# Conduction threshold for an embedded electron shock

## Premises and result

Electrons flow steadily toward $+x$ with density $n$, velocity $u>0$, temperature $T$ and constant effective mass $m$. They form a nondegenerate ideal gas with pressure $nk_BT$ and thermal energy $\tfrac32k_BT$ per electron, so that $\gamma=5/3$. The heat flux is $Q=-\kappa T'$, where a prime denotes $d/dx$ and the conductivity $\kappa(n,T)$ is smooth and positive. There is no viscosity, and the field and collision terms are set to zero across the layer. The hydrodynamic equations then state that the fluxes of particles, momentum and energy are constant:

$$
nu=J,\qquad mJu+nk_BT=\text{const},\qquad J\left(\tfrac12mu^2+\tfrac52k_BT\right)+Q=\text{const}. \tag{1}
$$

A *profile* is a bounded, positive, piecewise smooth solution with finitely many breaks. It joins a uniform state 1 at $x\to-\infty$ to a different uniform state 2 at $x\to+\infty$, with $Q=0$ in both. At a discontinuity the three fluxes are conserved, and the entropy flux $Js+Q/T$ must not decrease in the direction of flow. Here $s=k_B\ln(T^{3/2}/n)+\text{const}$ is the entropy per electron. The upstream Mach number refers to the adiabatic sound speed:

$$
M=\frac{u_1}{\sqrt{5k_BT_1/3m}}>1 .
$$

**Result.** A continuous profile exists if and only if

$$
M\le M_c=\sqrt{9/5}.
$$

For $M>M_c$ the profile consists of a smooth conduction layer, the *precursor*, in which the temperature rises all the way from $T_1$ to $T_2$, and an isothermal density jump at the downstream end of that layer. The jump takes the density from a value $n_j$ directly to $n_2$, with

$$
\frac{n_2}{n_j}=\frac{3(5M^2-1)}{5(M^2+3)}. \tag{2}
$$

Neither the threshold nor this ratio depends on $\kappa$. Problems 1 to 4 prove the result, Problem 5 gives the shape of the precursor, and Problem 6 treats a model InGaAs channel.

## Problem 1. Reduction to one variable

Define

$$
v=\frac{u}{u_1}=\frac{n_1}{n},\qquad \theta=\frac{k_BT}{mu_1^2},\qquad \theta_1=\frac{3}{5M^2},\qquad b=1+\theta_1,\qquad \ell=\frac{\kappa}{Jk_B}.
$$

Show that the conservation laws become

$$
\theta=v(b-v), \tag{3}
$$

$$
\ell\,\theta'=2(1-v)(v-v_2),\qquad v_2=\frac{1+5\theta_1}{4}, \tag{4}
$$

and that state 2 is denser and hotter than state 1.

**Solution.** Dividing the momentum law by $mJu_1$ gives $v+\theta/v=1+\theta_1$, which is (3). Subtracting the upstream value from the energy law and dividing by $Jmu_1^2$ gives

$$
\ell\,\theta'=\tfrac12(v^2-1)+\tfrac52(\theta-\theta_1).
$$

By (3), $\theta-\theta_1=(1-v)(v-\theta_1)$. The right side is therefore $\tfrac12(1-v)(4v-1-5\theta_1)$, which is (4).

A uniform state has $\theta'=0$, so it has $v=1$ or $v=v_2$. Since $M>1$ means $\theta_1<3/5$, we have $v_2<1$ and hence $n_2>n_1$. The temperature rises as well, because

$$
\theta_2-\theta_1=(1-v_2)(v_2-\theta_1)=\tfrac14(1-v_2)(1+\theta_1)>0 .
$$

The end states are thus fixed by state 1 and $M$, whatever the conductivity.

## Problem 2. The threshold

Show that a continuous profile exists for $M\le\sqrt{9/5}$ and for no larger $M$. Express the threshold in terms of the isothermal sound speed $c_T=\sqrt{k_BT/m}$.

**Solution.** The parabola (3) has its maximum at $v_*=b/2$, and $v_*<1$ because $\theta_1<1$. Along the parabola

$$
\frac{u^2}{c_T^2}=\frac{v^2}{\theta}=\frac{v}{b-v}.
$$

The flow is therefore faster than $c_T$ for $v>v_*$, called the *fast branch*, and slower than $c_T$ for $v<v_*$, called the *slow branch*. State 1 lies on the fast branch. The position of state 2 follows from

$$
v_2-v_*=\frac{3\theta_1-1}{4}=\frac14\left(\frac{9}{5M^2}-1\right). \tag{5}
$$

Differentiating (3) gives $\theta'=-2(v-v_*)v'$, so away from $v_*$ equation (4) reads

$$
\ell\,v'=-\frac{(1-v)(v-v_2)}{v-v_*}. \tag{6}
$$

Here $\ell$ is a smooth positive function of $v$, since $n$ and $T$ are functions of $v$. There are three cases.

*Below threshold*, $M^2<9/5$, we have $v_2>v_*$. The right side of (6) is smooth and negative for $v_2<v<1$ and has simple zeros at both ends. The solution falls monotonically from $1$ at $x\to-\infty$ to $v_2$ at $x\to+\infty$, and the profile is smooth.

*At threshold*, $M^2=9/5$, we have $v_2=v_*$, and (6) reduces to $\ell v'=-(1-v)$. The solution reaches $v_2$ at a finite position and is continued by the constant $v_2$. Both sides of (4) vanish at the joint, so this is a continuous profile with a kink in the density.

*Above threshold*, $M^2>9/5$, we have $v_2<v_*<1$. Suppose that $v$ were continuous. Then (4) would make $\theta$ continuously differentiable, and $v$ would pass through $v_*$ at some point. There $\theta$ would take the largest value that (3) permits, which requires $\theta'=0$. But (4) gives $\ell\theta'=2(1-v_*)(v_*-v_2)>0$ at that point. The contradiction excludes a continuous profile.

The threshold, $M_c$ ≈ 1.342, is thus the Mach number at which the downstream velocity equals the downstream isothermal sound speed. In upstream quantities it is $\theta_1=1/3$, or

$$
u_1=u_c=\sqrt{3k_BT_1/m}.
$$

A Mach number referred to $c_T$ instead of the adiabatic speed has the threshold $\sqrt3$.

## Problem 3. Admissible jumps

Show that every jump in a profile is isothermal and leads from the fast branch to the slow branch.

**Solution.** The energy law in (1) keeps $Q$ bounded. With $\kappa>0$ the gradient $T'$ is then bounded near each break, so $T$ is continuous.

Let $v_-$ and $v_+$ be the values just upstream and just downstream of a jump. They share one value of $\theta$ and are therefore the two roots of (3):

$$
v_-+v_+=b,\qquad v_-v_+=\theta. \tag{7}
$$

They lie symmetrically about $v_*$, one on each branch.

The entropy condition fixes the direction. Put $r=n_+/n_-=v_-/v_+$. At constant temperature $s_+-s_-=-k_B\ln r$, and the energy law gives

$$
Q_+-Q_-=\tfrac12Jmu_1^2\,(v_-^2-v_+^2). \tag{8}
$$

By (7), $k_BT=mu_1^2v_-v_+$. The entropy flux therefore increases across the jump by $Jk_B\,\sigma(r)$, where

$$
\sigma(r)=\frac12\left(r-\frac1r\right)-\ln r,\qquad \frac{d\sigma}{dr}=\frac12\left(1-\frac1r\right)^2. \tag{9}
$$

Since $\sigma(1)=0$ and $\sigma$ is strictly increasing, $\sigma$ is positive for $r>1$ and negative for $r<1$. An admissible jump is a compression, with $v_->v_*>v_+$.

## Problem 4. Position and strength of the jump

For $M>M_c$, show that the profile is unique up to a shift in $x$, that it contains one jump, and that this jump ends in state 2. Derive (2) and find the heat flux just ahead of the jump.

**Solution.** We trace the profile backward from $x\to+\infty$. Because $v_2<v_*$, the profile lies on the slow branch for all sufficiently large $x$. It has no jump there, since a jump starts on the fast branch.

On the slow branch, (6) gives $v'$ the sign of $v-v_2$, so $|v-v_2|$ cannot decrease with $x$. The limit $v\to v_2$ then forces $v=v_2$ throughout this region. Equation (6) is smooth at $v_2$, and the uniqueness theorem for ordinary differential equations keeps $v=v_2$ in the upstream direction until a jump is met. There must be such a jump, because $v\to1$ far upstream. By (7) it starts from

$$
v_j=b-v_2=\frac{3-\theta_1}{4},
$$

which lies between $v_*$ and $1$.

Upstream of the jump, (6) has a unique solution through $v_j$, and this solution rises monotonically to $1$ as $x\to-\infty$. It stays on the fast branch, where no jump can end, so there is no second jump. The profile so constructed satisfies (1) and the entropy condition, and the position of the jump is its one free constant.

Along the precursor $v$ falls from $1$ to $v_j$, and $\theta$ rises from $\theta_1$ to $v_jv_2=\theta_2$. The whole temperature rise thus takes place ahead of the jump. The density ratio across the jump is

$$
\frac{n_2}{n_j}=\frac{v_j}{v_2}=\frac{3-\theta_1}{1+5\theta_1},
$$

which becomes (2) on inserting $\theta_1=3/(5M^2)$. It equals $1$ at $M=M_c$ and tends to $3$ as $M\to\infty$.

How is the total compression $n_2/n_1$ shared between the smooth layer and the jump? The plot shows the total and its two factors against $M$, for any $\kappa$: up to $M_c$ ≈ 1.342, where the curves of the total and the smooth layer part, there is no jump and its factor is $1$. Above the threshold the factor $1/v_j$ of the smooth layer falls from $3/2$ toward $4/3$, so all further growth of the compression comes from the jump.

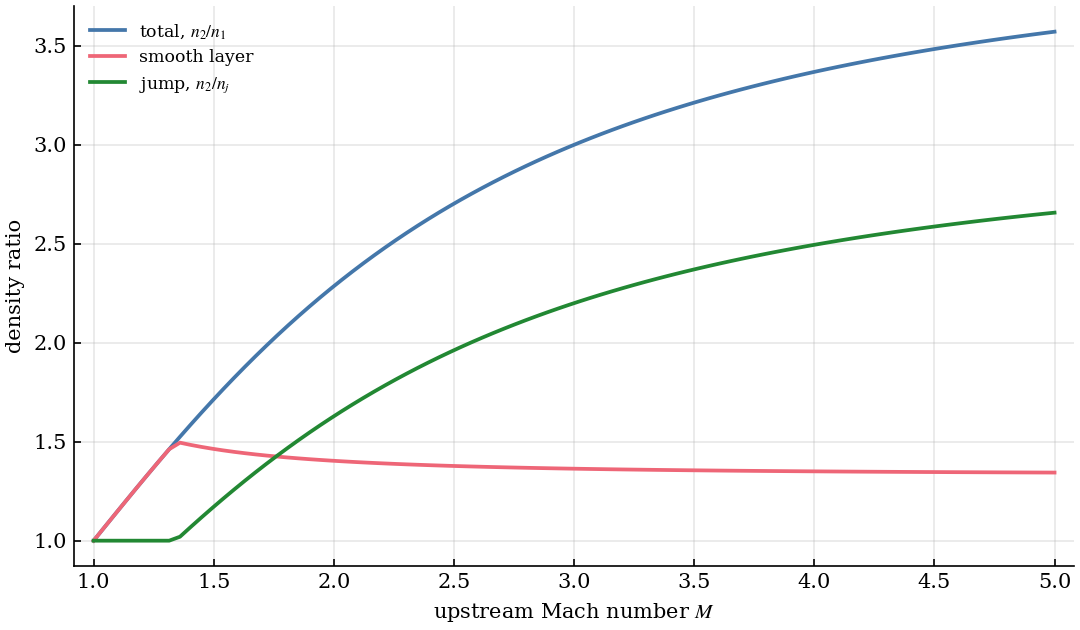

Behind the jump $Q=0$, so (8) gives the heat flux just ahead of it:

$$
Q_j=-\tfrac12Jmu_1^2\,(v_j^2-v_2^2). \tag{10}
$$

The sign is negative: the kinetic energy lost in the jump is conducted upstream into the precursor. The temperature has a kink, its slope dropping from $-Q_j/\kappa$ to zero.

## Problem 5. Shape of the precursor

For constant $\kappa$ and $M>M_c$, place the jump at $x=0$ and show that the precursor is given by

$$
\frac{x}{\ell}=A\ln\frac{1-v}{1-v_j}+B\ln\frac{v-v_2}{v_j-v_2},\qquad A=\frac{1-v_*}{1-v_2},\qquad B=\frac{v_*-v_2}{1-v_2}, \tag{11}
$$

for $v_j\le v<1$. Locate the point at which a fraction $f$ of the temperature rise is complete.

**Solution.** The length $\ell$ is now constant. Inverting (6) and splitting into partial fractions gives

$$
\frac1\ell\frac{dx}{dv}=-\frac{v-v_*}{(1-v)(v-v_2)}=-\frac{A}{1-v}+\frac{B}{v-v_2}.
$$

Integration from $v_j$ to $v$ yields (11).

The required point has $\theta=\theta_1+f(\theta_2-\theta_1)$. The root of (3) on the fast branch is

$$
v_f=v_*+\sqrt{v_*^2-\theta_1-f(\theta_2-\theta_1)}, \tag{12}
$$

and (11) gives its position. We define the precursor width $w$ as the distance from the point $f=1/10$ to the jump. The ratio $w/\ell$ depends on $M$ alone. At fixed upstream state, a larger $\kappa$ therefore stretches the precursor in proportion and leaves the jump unchanged.

## Problem 6. A model InGaAs channel

Electrons in an InGaAs channel enter a shock at $M$ = 2, with $T_1$ = 300 K and $n_1$ = 10¹⁶ cm⁻³. Represent them by the source-free gas of (1), with an assumed effective mass of 0.04 free-electron masses and an assumed constant electronic heat conductivity of 0.001 W/(m K). Decide whether the profile contains a jump, and find its densities, temperatures and width.

**Solution.** The results are those of this model. The density and temperature ratios follow from $M$ alone, while speeds, lengths and fluxes also rest on the assumed parameters.

The upstream velocity is $u_1$ = 8.71 × 10⁷ cm/s. It exceeds the threshold $u_c$ = 5.84 × 10⁷ cm/s, so the profile contains a jump. The reduced quantities are $\theta_1$ = 0.150, $v_2$ = 0.4375, $v_*$ = 0.5750 and $v_j$ = 0.7125.

The total compression is $n_2/n_1$ = 2.286. The precursor supplies a factor 1.404 and heats the electrons to $T_2$ = 623 K. By (2), the isothermal jump supplies the remaining factor 1.629.

The conduction length is $\ell$ = 8.32 nm. Equations (11) and (12) give $w/\ell$ = 1.87, hence $w$ = 15.5 nm, and the following profile.

| Point | $x$ (nm) | $n/n_1$ | $T$ (K) | $u/c_T$ |
|---|---|---|---|---|
| State 1 | $-\infty$ | 1 | 300 | 2.58 |
| $f=1/10$ | −15.5 | 1.02 | 332 | 2.41 |
| $f=1/2$ | −5.07 | 1.12 | 462 | 1.85 |
| Just ahead of the jump | $0^-$ | 1.40 | 623 | 1.28 |
| State 2 | $0^+$ and beyond | 2.29 | 623 | 0.784 |

By (10), a heat flux of magnitude 3800 W/cm² runs upstream from the jump, carried by a temperature gradient of 38.0 K/nm. The entropy gain per electron between the end states, $k_B\ln[(T_2/T_1)^{3/2}n_1/n_2]$, is 0.271 $k_B$. By (9), the jump produces 0.0196 $k_B$ of it.

At the end of the precursor the density steps from 1.40 × 10¹⁶ cm⁻³ to 2.29 × 10¹⁶ cm⁻³ at constant temperature. The density is monotonic in $x$. When this profile is sampled on a mesh, the two nodes that enclose the jump therefore differ by at least 8.82 × 10¹⁵ cm⁻³, however fine the spacing.